# The height of a Coulomb-blockade peak: a wrong derivation and its repair

The linear conductance of a metallic island between two tunnel junctions peaks at the gate voltages where two charge states have the same energy. The first derivation of this peak given below is **wrong**: it loses the factor one half that comes from sharing unit probability between the two states. The model and the rates set out before it are correct and serve for the repair as well.

## Model and tunnelling rates

A segment of a disordered silicon nanowire lies between two barriers, L and R, and is coupled to a gate. We treat it as a metallic island with constant total capacitance $C$ and gate capacitance $C_g$. With $e>0$, the electrostatic energy of $N$ excess electrons at gate voltage $V_g$ is $U(N)=(Ne-C_gV_g)^2/2C$. Background charge and any offset between the Fermi levels of island and leads are absorbed in the zero of $V_g$. Adding one electron costs

$$
E=U(N+1)-U(N)=ea\,(V_N-V_g),\qquad a=\frac{C_g}{C},\qquad V_N=\left(N+\tfrac12\right)\frac{e}{C_g}. \tag{1}
$$

We define the charging energy as $E_C=e^2/C$, the step by which $E$ rises when $N$ increases by one. The premises are these:

1. The mean level spacing obeys $\delta\ll kT$, where $k$ is Boltzmann's constant, and the island spectrum is treated as a continuum. The tunnel couplings of individual levels are replaced by their means, so each barrier has a conductance, $G_L$ or $G_R$, independent of energy and temperature.
2. Both conductances are far below $e^2/h$, and transport is taken to be sequential tunnelling at golden-rule rates. Between tunnelling events the island relaxes to a Fermi distribution at the lead temperature $T$.
3. The energies $kT$, $|E|$ and $e|V|$, with $V$ the bias, are far below $E_C$. Two charge states are kept: state 0 with $N$ electrons and state 1 with $N+1$.

The bias puts the Fermi levels of the left and right leads at $+eV/2$ and $-eV/2$, and $E$ is measured from their mean. The current $I$ is $e$ times the net electron flow from left to right, and $G=dI/dV$ at $V=0$. Since $I$ vanishes at zero bias for every $E$, a shift of $E$ proportional to $V$ leaves $G$ unchanged. We abbreviate

$$
x=\frac{E}{kT},\qquad v=\frac{eV}{kT},\qquad \gamma_j=\frac{G_j\,kT}{e^2},\qquad G_s=\frac{G_LG_R}{G_L+G_R}.
$$

A tunnelling event needs a filled initial level and an empty final one. With $f(t)=1/(\mathrm e^t+1)$, an event at barrier $j$ that costs the energy $y\,kT$ has the rate $\gamma_j\,b(y)$, where

$$
b(y)=\int_{-\infty}^{\infty}f(t)\,[1-f(t-y)]\,dt=\frac{y}{\mathrm e^{y}-1}. \tag{2}
$$

This function obeys $b(0)=1$ and $b(-y)=\mathrm e^y\,b(y)=b(y)+y$. The rates for entering the island ($+$) and leaving it ($-$) are

$$
\Gamma_L^{\pm}=\gamma_L\,b\big(\pm(x-v/2)\big),\qquad \Gamma_R^{\pm}=\gamma_R\,b\big(\pm(x+v/2)\big), \tag{3}
$$

with totals $\Gamma^\pm=\Gamma_L^\pm+\Gamma_R^\pm$. The imbalance between forward and backward passages is $D=\Gamma_L^+\Gamma_R^--\Gamma_L^-\Gamma_R^+$. Using $b(-y)=\mathrm e^y b(y)$ in both exit rates gives

$$
\begin{aligned}
D&=2\gamma_L\gamma_R\,\mathrm e^{x}\,b(x-v/2)\,b(x+v/2)\sinh(v/2)\\
&=\gamma_L\gamma_R\,b(x)\,b(-x)\,v+O(v^3).
\end{aligned} \tag{4}
$$

## The wrong attempt

**This derivation contains one false line, and its result is wrong.**

Let $P_0$ and $P_1$ be the probabilities of the two charge states. The current through the left barrier and the condition for a stationary state are

$$
I=e\,(P_0\Gamma_L^+-P_1\Gamma_L^-),\qquad P_0\Gamma^+=P_1\Gamma^-. \tag{5}
$$

Eliminating $P_1$ gives $I=eP_0D/\Gamma^-$. Because $D$ is already of first order in the bias, the other factors may be taken at $V=0$, where $\Gamma^-=(\gamma_L+\gamma_R)\,b(-x)$. Then

$$
G=G_s\,P_0\,b(x). \tag{6}
$$

At zero bias the stationarity condition gives $P_1/P_0=\mathrm e^{-x}$. Measured from the midpoint of their energies, the two states have Boltzmann weights $\mathrm e^{x/2}$ and $\mathrm e^{-x/2}$. The attempt combines these into a hyperbolic cosine and divides by it:

$$
P_0=\frac{\mathrm e^{x/2}}{\cosh(x/2)},\qquad P_1=\frac{\mathrm e^{-x/2}}{\cosh(x/2)}\qquad\textbf{(wrong)}. \tag{7}
$$

Inserting this in (6), with $b(x)=(x/2)\,\mathrm e^{-x/2}/\sinh(x/2)$ and $2\sinh(x/2)\cosh(x/2)=\sinh x$, yields

$$
G_{\rm wrong}=G_s\,\frac{x}{\sinh x}\qquad\textbf{(wrong)}. \tag{8}
$$

This expression is positive, even in $E$ and symmetric in the two barriers. It vanishes when either barrier closes and decays on both sides of the peak. Its maximum is $G_s$, the value that Ohm's law gives for two resistors in series. The symmetries and limits would survive multiplication by any positive constant, however, and the agreement with Ohm's law is no test until that law has been derived for an island restricted to two states.

## The symptom

The prefactor can be tested by counting events, without using $P_0$ or $P_1$. The history of the island is a sequence of cycles, each made of one entry and one exit. The entering electron comes from the left with probability $\Gamma_L^+/\Gamma^+$, and the departing electron goes to the left with probability $\Gamma_L^-/\Gamma^-$. The mean net number of electrons carried through the left barrier in one cycle is therefore

$$
q=\frac{\Gamma_L^+}{\Gamma^+}-\frac{\Gamma_L^-}{\Gamma^-}=\frac{D}{\Gamma^+\Gamma^-}. \tag{9}
$$

Each cycle includes a wait for the entry, of mean length $1/\Gamma^+$. Even if the exit took no time, cycles could not follow one another at a mean rate above $\Gamma^+$. Hence $|I|\le e|q|\Gamma^+=e|D|/\Gamma^-$, and in linear response there is a ceiling on the conductance:

$$
G\le G_{\rm ceil}=G_s\,b(x). \tag{10}
$$

The result of the attempt stands to this ceiling in the ratio

$$
\frac{G_{\rm wrong}}{G_{\rm ceil}}=\frac{2}{1+\mathrm e^{-x}}, \tag{11}
$$

which exceeds 1 for every $x>0$ and tends to 2 for $x\gg1$. On that flank, (8) requires more cycles per second than there are entries to start them. At $x=0$ it reaches the ceiling, which would require the island to spend no time in state 1. Yet at that point $\Gamma^+=\Gamma^-$, so the wait for an exit is as long as the wait for an entry.

## The faulty line

Comparing (6) with (10) shows that the ratio in (11) is the value assigned to $P_0$. A probability has come out larger than 1, and the fault lies in (7), whose two members add to

$$
P_0+P_1=2.
$$

The weights were divided by their mean, $\cosh(x/2)$, in place of their sum, $2\cosh(x/2)$. At degeneracy, (7) gives each of the two available states probability 1, where each must have probability one half.

The stationarity condition in (5) could not expose the slip. It is homogeneous in the probabilities, so it fixes their ratio and accepts any common factor. The current is linear in the probabilities and inherits that factor unchanged.

## The mended derivation

Solve the stationarity condition together with $P_0+P_1=1$:

$$
P_0=\frac{\Gamma^-}{\Gamma^++\Gamma^-},\qquad P_1=\frac{\Gamma^+}{\Gamma^++\Gamma^-},\qquad I=\frac{eD}{\Gamma^++\Gamma^-}. \tag{12}
$$

Counting cycles gives the same current. A full cycle has mean duration $\tau=1/\Gamma^++1/\Gamma^-$, and $eq/\tau$ with $q$ from (9) reproduces (12).

At zero bias $P_0=\mathrm e^{x/2}/[2\cosh(x/2)]=1/(1+\mathrm e^{-x})$. Equation (6), which preceded the slip, now gives

$$
\boxed{\,G(E)=\frac12\,\frac{G_LG_R}{G_L+G_R}\,\frac{x}{\sinh x},\qquad x=\frac{E}{kT}\,} \tag{13}
$$

under premises 1 to 3, in particular for $\delta\ll kT\ll E_C$. The ratio $G/G_{\rm ceil}$ is $1/(1+\mathrm e^{-x})$. It stays below 1 and approaches 1 for $x\gg1$, where the wait for an entry takes up nearly the whole cycle.

The wrong curve crosses the ceiling at the top of its peak and stays above it for all $x>0$, whereas the correct curve closes on the ceiling from below. The plot shows (8), (10) and (13) against $x$ in units of $G_s$, so that no parameter remains. On its logarithmic axis the lost factor one half is a constant vertical gap between two peaks of the same shape.

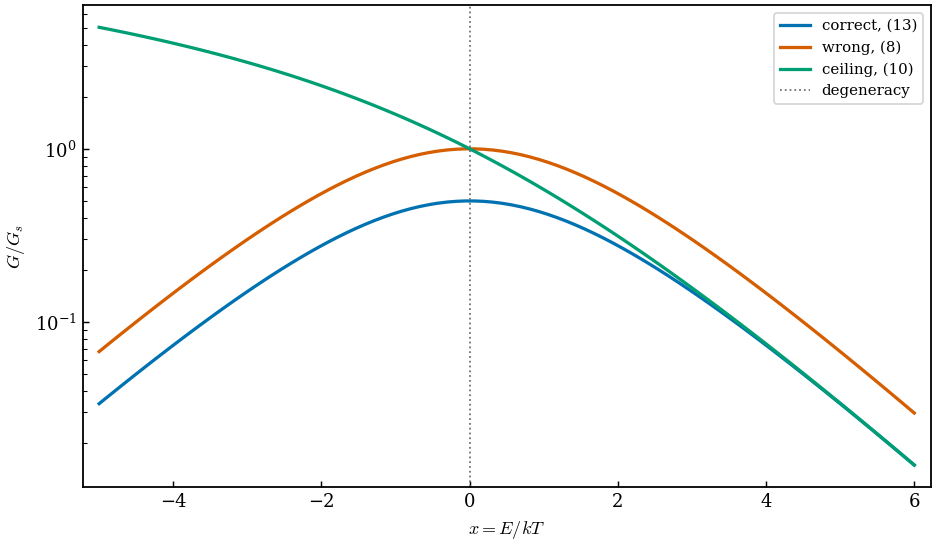

The peak height is $G_s/2$ and does not depend on temperature. At $x=0$ the equilibrium rates $\gamma_j$ are proportional to $T$, because the window of levels available for tunnelling has a width of order $kT$. The fractional imbalance produced by the bias is proportional to $v=eV/kT$, and the two powers of $T$ cancel.

At $E=0$ the factor one half persists at finite bias. There $D=\gamma_L\gamma_R\,[b(-v/2)^2-b(v/2)^2]$, while $\Gamma^++\Gamma^-=(\gamma_L+\gamma_R)\,[b(-v/2)+b(v/2)]$. Since $b(-v/2)-b(v/2)=v/2$, equation (12) reduces to

$$
I=\tfrac12\,G_sV\qquad(E=0) \tag{14}
$$

for any ratio of $eV$ to $kT$ within the two-state model.

Temperature sets the width of the peak. The conductance falls to half its maximum at $x=\pm x_h$, where $\sinh x_h=2x_h$, so that $x_h$ = 2.177. The full width in gate voltage and the area in energy are

$$
\Delta V_g=\frac{2x_h\,kT}{ea},\qquad \int_{-\infty}^{\infty}G\,dE=\frac{\pi^2}{4}\,G_s\,kT, \tag{15}
$$

where the area is that of the curve (13) and follows from $\int_{-\infty}^{\infty}(x/\sinh x)\,dx=\pi^2/2$.

## Where the series value belongs

To see when Ohm's law does apply, drop premise 3 and keep all states $N+n$, with $n$ any integer. Put $u=E_C/kT$. The step from $n$ to $n+1$ costs $x_n=x+nu$ in units of $kT$, and the normalised equilibrium probabilities are $P_n\propto\exp[-nx-u\,n(n-1)/2]$.

The states form a chain, and the probabilities vanish at large $|n|$, so in a stationary state no net probability flows along any link. Each link then obeys the stationarity condition in (5), with its two probabilities adding to $P_n+P_{n+1}$ in place of 1. It contributes the two-state current multiplied by that sum, and

$$
G=\frac{G_s}{2}\sum_n\,(P_n+P_{n+1})\,\frac{x_n}{\sinh x_n}. \tag{16}
$$

For $u\gg1$ and $|x|\ll u$, the link $n=0$ dominates with $P_0+P_1\to1$, and (13) returns. For $u\to0$ at $x=0$, the occupied states spread over a range of $n$ of order $u^{-1/2}$, so the relevant $x_n$ are of order $u^{1/2}$ and $x_n/\sinh x_n\to1$. Every state belongs to two links, so $\sum_n(P_n+P_{n+1})=2$ and $G\to G_s$. At $u=1/100$, for example, the sum gives $G/G_s$ = 0.998.

The series value thus belongs to $kT\gg E_C$, where the island can both gain and lose an electron from each occupied state. At a blockade peak each of the two states has one of these moves open. The wrong formula assigns to the blockade peak the conductance of an island with no blockade.

## Size of the error in a nanowire at 4.2 K

Take a model silicon nanowire transistor at $T$ = 4.2 K, where $kT$ = 0.362 meV. All its parameters are assumed, and the results are those of the model:

- an island of length 100 nm and square cross-section of side 20 nm;
- a density of states $\nu$ of 2 × 10²¹ eV⁻¹ cm⁻³, counting spin and valley states;
- capacitances $C$ = 2 × 10⁻¹⁷ F and $C_g$ = 8 × 10⁻¹⁸ F;
- barrier conductances $G_L$ = 600 nS and $G_R$ = 1200 nS.

With island volume $\Omega$, the level spacing is $\delta=1/(\nu\Omega)$ = 0.0125 meV, and the charging energy is $E_C$ = 8.01 meV. Thus $kT/\delta$ = 29.0 and $E_C/kT$ = 22.1, while the larger barrier conductance is 0.031 times $e^2/h$. The inequalities on $\delta$, $kT$ and the conductances in the premises are met. The lever arm is $a$ = 0.40, and $G_s$ = 400 nS.

| $x$ | $V_N-V_g$ (mV) | Wrong, (8) (nS) | Ceiling, (10) (nS) | Correct, (13) (nS) |
|---|---|---|---|---|
| 0 | 0 | 400 | 400 | 200 |
| 1 | 0.905 | 340 | 233 | 170 |
| $x_h$ | 1.97 | 200 | 111 | 100 |
| 4 | 3.62 | 58.6 | 29.9 | 29.3 |

The wrong conductance is twice the correct one at every gate voltage, and it breaks the ceiling in each row with $x>0$. At the peak, with a bias of 0.02 mV, it predicts 8 pA where (14) gives 4 pA. The omitted charge states cannot supply the difference: the full sum (16) exceeds (13) by a fraction 1.1 × 10⁻⁸ at $x=0$ and 3.2 × 10⁻⁶ at $x=4$.

Both formulas give the same full width, $\Delta V_g$ = 3.94 mV, for peaks spaced by $e/C_g$ = 20.0 mV. Both also give a height independent of temperature. A fit with free amplitude therefore returns the same temperature with either, and cannot reveal the slip.

The error appears when the height is used to infer the barriers. Read with (8), the model's peak of 200 nS implies a series conductance of half the true value. If $G_L$ is known separately, the other barrier follows from $1/G_R=1/G_s-1/G_L$ and comes out as 300 nS in place of 1200 nS, too small by a factor of 4 in this device.